Does the electron–nucleus cusp condition survive a nucleus of finite size?

Question

I am setting up a variational Monte Carlo calculation for the hydrogen atom with the trial function Ψ = exp(χ)φ, where φ is an STO-3G orbital and exp(χ) is a Jastrow factor. The rule I have is χ′(0) = −Z if the orbital has no cusp, and χ′(0) = 0 if the orbital carries the cusp or the potential is finite at the origin.

Now suppose I give the nucleus a small radius R. Its potential is then finite, so the rule tells me to switch from χ′(0) = −1 to χ′(0) = 0, however small R is. How can so small a change in the Hamiltonian change the condition by a whole unit? Where does the point nucleus enter the derivation, what is the first correction in R, and how large is it for my atom?

Answer

The logarithmic slope of Ψ at the origin does drop to zero, but it returns to −Z over a distance of order R. Outside the nucleus the first correction to it is +ZR²/(5r²). If you keep your trial function as it is, the energy changes at order R² and the variance of the local energy at order R.

1. Conventions

Take one nonrelativistic electron and a nucleus of charge Z fixed at the origin. I use Hartree atomic units, so lengths are in bohr, energies are in hartree, and H = −½∇² + V(r). A prime denotes the derivative of a function with respect to its argument.

Let Ψ = exp(χ)φ be real and spherical, with Ψ(0) ≠ 0 and with bounded first and second radial derivatives near the origin. The local energy E_L = HΨ/Ψ is

E_L = V − (Ψ″ + 2Ψ′/r)/(2Ψ).   (1)

Averages ⟨…⟩ are taken with the normalised density proportional to Ψ². The variational energy is E = ⟨E_L⟩, and the variance is σ² = ⟨E_L²⟩ − E².

2. Where the point nucleus enters

Multiply (1) by 2r²Ψ, use r²Ψ″ + 2rΨ′ = (r²Ψ′)′, and integrate from the origin:

½r²Ψ′(r) = ∫₀ʳ s² [V(s) − E_L(s)] Ψ(s) ds.   (2)

Suppose that E_L is bounded near the origin and that |V| ≤ Z/r. The E_L term then contributes O(r) to Ψ′/Ψ. Since Ψ′ is bounded, replacing Ψ(s) by Ψ(r) in the V term costs another O(r). Hence

Ψ′/Ψ = χ′ + φ′/φ = (2/r²) ∫₀ʳ s² V(s) ds + O(r),   (3)

where the size of the remainder is controlled by Z and the bound on |E_L|.

The point nucleus enters at the next step, when V = −Z/s is used all the way down to s = 0. The integral is then −Zr²/2, its r² cancels the prefactor, and a nonzero limit is left:

χ′(0) + φ′(0)/φ(0) = −Z.   (4)

This fixes the sum of the two slopes. A sum of Gaussians centred on the nucleus has φ′(0) = 0 and needs χ′(0) = −Z. An orbital with φ′(0) = −Zφ(0) needs χ′(0) = 0. If the total slope is Ψ′(0)/Ψ(0) = −ζ instead, (1) gives

E_L = (ζ − Z)/r + bounded terms.   (5)

For a nonspherical Ψ the angular part of ∇² averages to zero over a sphere, and the same steps show that the spherical average of Ψ has slope −ZΨ(0) at the origin.

If V is finite at the origin, as for a finite local pseudopotential, the integral in (3) is O(r³) and the total slope at r = 0 vanishes. With a smooth orbital this gives χ′(0) = 0. Both of your rules are therefore limits of (3), and keeping r finite in (3) shows how they join.

3. The slope for a nucleus of radius R

Model the nucleus as a uniformly charged ball with ZR ≪ 1, and write x = r/R. Its potential is

V = −Z(3 − x²)/(2R) for r ≤ R,
V = −Z/r for r ≥ R.   (6)

Inside the ball rV = −Zp(x), with p(x) = x(3 − x²)/2. Because 1 − p = (1 − x)²(x + 2)/2 is not negative, the premise |V| ≤ Z/r still holds.

A smooth trial function now has a finite local energy, but that energy can be as large as V(0) = −3Z/(2R). The requirement that carries over from the point nucleus is that |E_L| near the origin stay below a bound independent of R. The remainder in (3) is then uniform in R.

For r ≤ R the integral in (3) is −ZR²(x³/2 − x⁵/10). For r ≥ R it is −Z(r²/2 − R²/10). Therefore

Ψ′/Ψ = −Z(x − x³/5) + O(r) for r ≤ R,
Ψ′/Ψ = −Z + ZR²/(5r²) + O(r) for r ≥ R.   (7)

The term ZR²/(5r²) is the first correction to the cusp condition. When Z and the bound on |E_L| are of order one, it dominates the O(r) remainder in the region r³ ≪ R², which includes distances of many nuclear radii when R is small.

Equation (7) resolves the apparent jump. The slope starts at 0, reaches −4Z/5 at the nuclear surface, and then approaches −Z. Taking r → 0 first gives 0, whereas taking R → 0 first and then r → 0 gives −Z. The two limits do not commute, because a change of order Z in the slope is confined to a region whose width shrinks with R.

Compared with the constant slope −Z of the point cusp, the slope for the ball differs appreciably only within a few nuclear radii. The plot shows the leading terms of (7), divided by Z, against r/R, and in these variables one curve serves for every Z and R with ZR ≪ 1. It falls smoothly from 0 at the centre through −4/5 at the surface, and at r = 2R it is already within 1/20 of the point value −1.

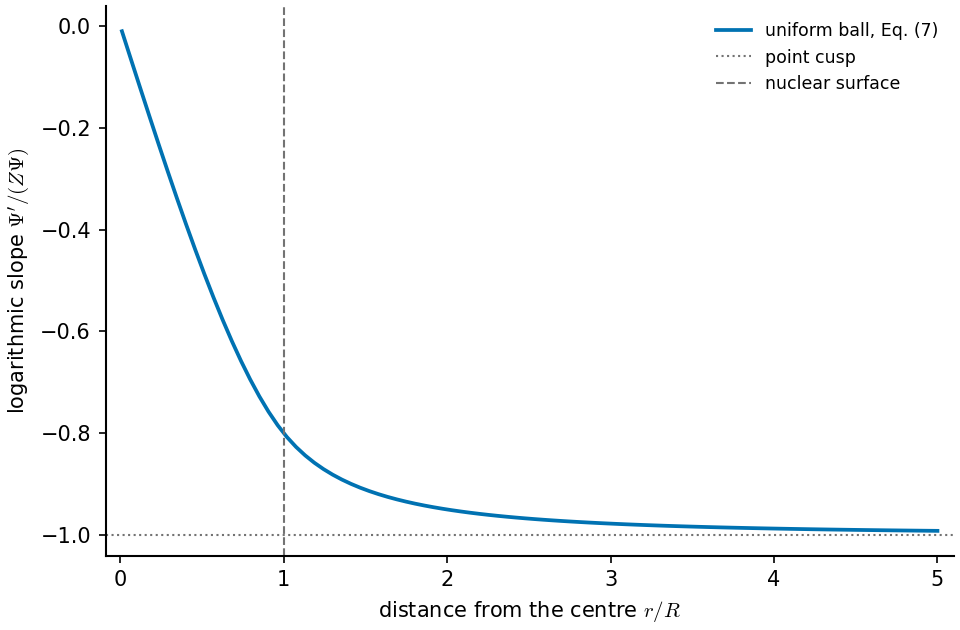

The same argument covers an orbital r^l f(r) Y_lm with angular momentum l. In (1), Ψ is replaced by f and 2/r by 2(l + 1)/r, so the weight s² in (2) becomes s^(2l+2). Outside the ball this gives

f′/f = −[Z/(l + 1)] [1 − 3(R/r)^(2l+2)/((2l + 3)(2l + 5))] + O(r).

At R = 0 the radial factor is proportional to 1 − Zr/(l + 1) to first order in r. For finite R the fractional reduction of the slope at the surface is 1/5 for l = 0 and 3/35 for l = 1.

4. Putting the correction into the Jastrow factor

The leading terms of (7) can be written as −Z d′(r), with

d(r) = R(3/4 + x²/2 − x⁴/20) for r ≤ R,
d(r) = r + R²/(5r) for r ≥ R.   (8)

The two pieces join at d(R) = 6R/5 with equal slopes, and both satisfy ½∇²d = −V/Z.

The function d is the mean distance from the electron to the nuclear charge. A shell of radius s lies at a mean distance r + s²/(3r) if s < r, and s + r²/(3s) if s > r. Averaging these over the ball gives (8). The finite nucleus thus replaces the term −Zr in ln Ψ by −Zd(r).

The orbital and the Jastrow factor still share the total slope. A cuspless orbital needs χ′ = −Zd′ + O(r). An orbital that keeps the point cusp needs χ′ = Z(1 − d′) + O(r), so its Jastrow factor starts with slope +Z and cancels a cusp that the potential no longer supports.

For a Gaussian orbital, take

J(t) = −Zt/(1 + bt), with b > 0,

which has J′(0) = −Z. There are three trial functions to compare:

A: the bare orbital, χ = 0.
B: the point cusp, χ = J(r).
C: the rounded cusp, χ = J(d(r)).

Write T = −∇²φ/(2φ) for the local kinetic energy of the orbital. The chain rule gives ∇²χ = J′(d)∇²d + J″(d)d′² for C, so its local energy is

E_L = T + V[1 + J′(d)/Z] − ½[J″(d) + J′(d)²]d′² − J′(d)d′φ′/φ.   (9)

The potential appears in the second term alone. Its bracket equals 1 − 1/(1 + bd)², which lies between 0 and 2bd. The product |V|d is at most 9Z/5 inside the ball and at most 6Z/5 outside it. Since also 0 ≤ d′ ≤ 1, every term of (9) is bounded near the origin independently of R, as required.

Define the orbital's curvature κ by φ = φ(0)(1 − κr² + …), so that T(0) = 3κ. With the finite nucleus the three functions behave as follows at the origin:

A: E_L(0) = 3κ − 3Z/(2R).
B: E_L diverges as +Z/r.
C: E_L(0) = 3κ − 9Zb/4 + O(R).

In B the kinetic term Z/r, which cancelled the point Coulomb potential, is left without a partner. With a point nucleus, B has the finite value E_L(0) = 3κ − 3Zb − Z²/2, which follows from (9) with d = r.

5. The change in energy and variance

Hold fixed a trial function with slope −ζ, so that ζ = 0 for A and ζ = Z for B. Let n₀ be its normalised density at the origin, and let R be small compared with the lengths over which it varies. Replacing the point by the ball changes E_L by Z(1 − p)/r inside the ball and leaves it unchanged outside. The energy changes by

ΔE = 4πn₀ZR² ∫₀¹ x(1 − p) dx + O(R³)
= (2π/5) Zn₀R² + O(R³).   (10)

For the variance, (5) shows that inside r < R the product rE_L changes from ζ − Z + O(R) to ζ − Zp + O(R). The r² in the volume element cancels the 1/r² in E_L², which leaves a single power of R. The change in E² is O(R²) by (10), so

Δσ² = 4πn₀R ∫₀¹ [(ζ − Zp)² − (ζ − Z)²] dx + O(R²).

The integrals of p and p² from 0 to 1 are 5/8 and 17/35. Hence

Δσ² = 4πn₀ZR (3ζ/4 − 18Z/35) + O(R²).   (11)

For A the leading term is −(72π/35)n₀Z²R. The variance falls because the ball cuts off the uncancelled −Z/r. For B it is +(33π/35)n₀Z²R. The variance rises because the ball exposes the kinetic +Z/r.

Now compare C in the field of the ball with B in the field of the point. Outside the ball, (8) and (9) show that the local energies differ by O(R²/r²) and the densities by a relative amount O(R²/r) at small r. Both differences integrate to O(R²) against r² dr. Inside the ball both local energies are bounded and the volume is O(R³). Rounding the cusp therefore removes the term linear in R from the variance.

6. Numbers for hydrogen with an STO-3G orbital

Set Z = 1 and

φ = Σᵢ cᵢ (2αᵢ/π)^(3/4) exp(−αᵢr²),

with the following exponents (in bohr⁻²) and coefficients taken as the given definition of the orbital:

α₁ = 3.425251, c₁ = 0.154329
α₂ = 0.623914, c₂ = 0.535328
α₃ = 0.168855, c₃ = 0.444635

They give κ = 1.80 bohr⁻². I assume a nuclear radius R = 1 × 10⁻¹⁵ m, which is 1.89 × 10⁻⁵ bohr, and a Jastrow parameter b = 3 bohr⁻¹. The results below belong to the model with these two assumed parameters.

The leading terms of (7) give slopes of −0.475, −0.800, −0.950 and −0.998 bohr⁻¹ at r = R/2, R, 2R and 10R, compared with −1 for the point cusp.

The surface value can be checked against the Schrödinger equation. Inside the ball, (6) is a harmonic potential with ω² = Z/R³. Its regular solution at energy ε is exp(−ωr²/2) M(a, 3/2, ωr²), where M is Kummer's function and a = 3/4 − (ε + 3Z/(2R))/(2ω). At ε = −1/2 its logarithmic slope at r = R is -0.799996 bohr⁻¹, which agrees with −4/5 to within the O(R) remainder of (7).

With the finite nucleus, the local energy at the origin is −7.94 × 10⁴ hartree for A and −1.36 hartree for C, while it diverges for B. With the point nucleus, B has −4.11 hartree there.

Radial integration gives n₀ and the point-nucleus variance, and (10) and (11) give the shifts.

For the bare orbital A:
n₀ = 0.395 bohr⁻³
σ² = 0.446 hartree² with the point nucleus
ΔE = 1.77 × 10⁻¹⁰ hartree
Δσ² = −4.82 × 10⁻⁵ hartree², a relative change of −1.08 × 10⁻⁴

For the point-cusp function B:
n₀ = 0.643 bohr⁻³
σ² = 0.220 hartree² with the point nucleus
ΔE = 2.89 × 10⁻¹⁰ hartree
Δσ² = 3.60 × 10⁻⁵ hartree², a relative change of 1.64 × 10⁻⁴

For C, direct integration of (9) gives a variance that differs from the point-nucleus variance of B by less than a thousandth of the Δσ² listed for B.

The shifts for A and B arise from configurations with the electron inside the ball, whose probability is (4π/3)n₀R³ to leading order. For B this is 1.82 × 10⁻¹⁴, or one in 5.5 × 10¹³ independent samples on average. A run that contains no such configuration returns the same local energies for B with either nucleus. In this model, keeping χ′(0) = −1 thus misses the required slope by a whole unit at the origin, while the finite radius shifts the expectation value of the energy by 2.9 × 10⁻¹⁰ hartree and the variance by 3.6 × 10⁻⁵ hartree².